# Up to which Z can I use the leading law for the missed 6p splitting?

Decide first whether you need the missed energy or the missed fraction, because the two have different ranges. "Missed" means the part of the spin-orbit splitting you lose by averaging the spin-orbit operator over a single scalar-relativistic 6p state, instead of letting a complete basis reshape that state. The calculation is for one electron at a bare point nucleus. I'll assume you can live with a result up to 10% too low, the grey band in panel (b).

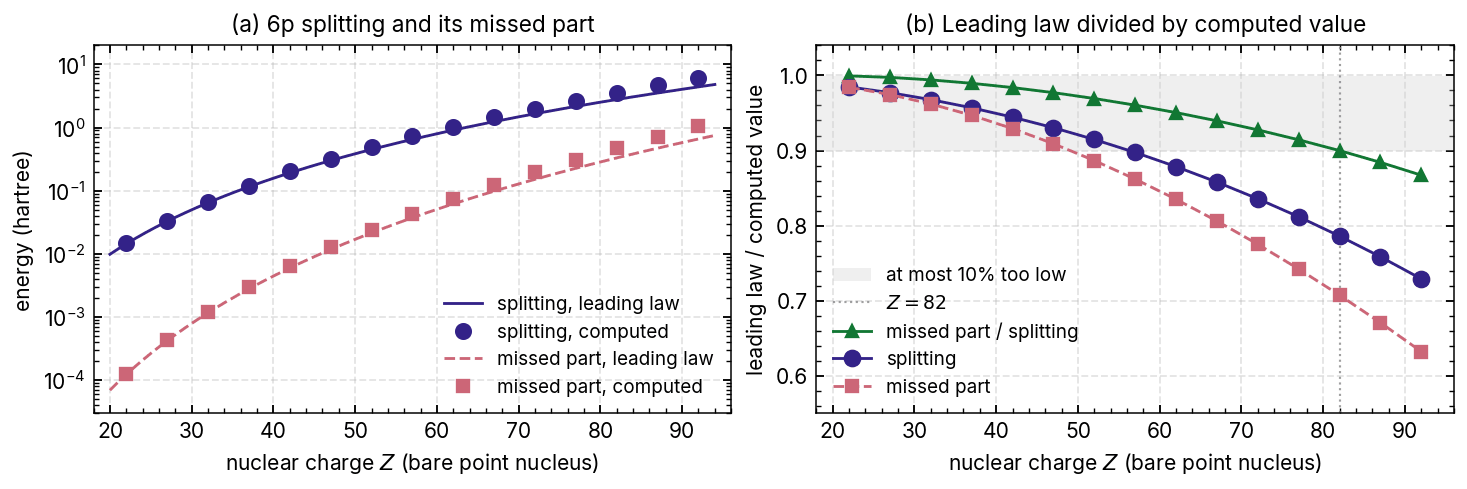

Follow each curve in (b) until it leaves the band:

- **Missed energy (salmon):** the law is good from Z = 22, the first point, to just below 50.
- **Missed fraction (green):** it is good from Z = 22 to about 82, where it reaches the edge.

The fraction has a very short formula:

$$f \approx 0.332\,(Z/137)^2$$

Its longer range comes from cancellation. On the dotted line, read the salmon square and the blue circle, and divide the first by the second: you land on the green triangle. Both energy laws are more than 20% too low there, but much of the error drops out of the quotient.

You can use this to get a better missed energy for heavy nuclei. Don't take it from the salmon law; multiply $f$ by an accurate splitting. For Z = 82, $f \approx 0.119$. Read the splitting from the dark blue circle in (a), about 3.5 hartree, and the product is 0.42 hartree. The salmon law alone gives 0.33, so compare both with the salmon square in (a). For other Z you don't need the plot, since the closed Dirac formula supplies the splitting.

If your tolerance is 5%, run along 0.95 in (b) to the green curve and read off your new upper Z.

Don't carry these limits over to a valence 6p electron in a neutral atom: screening changes the fraction as well as the energies.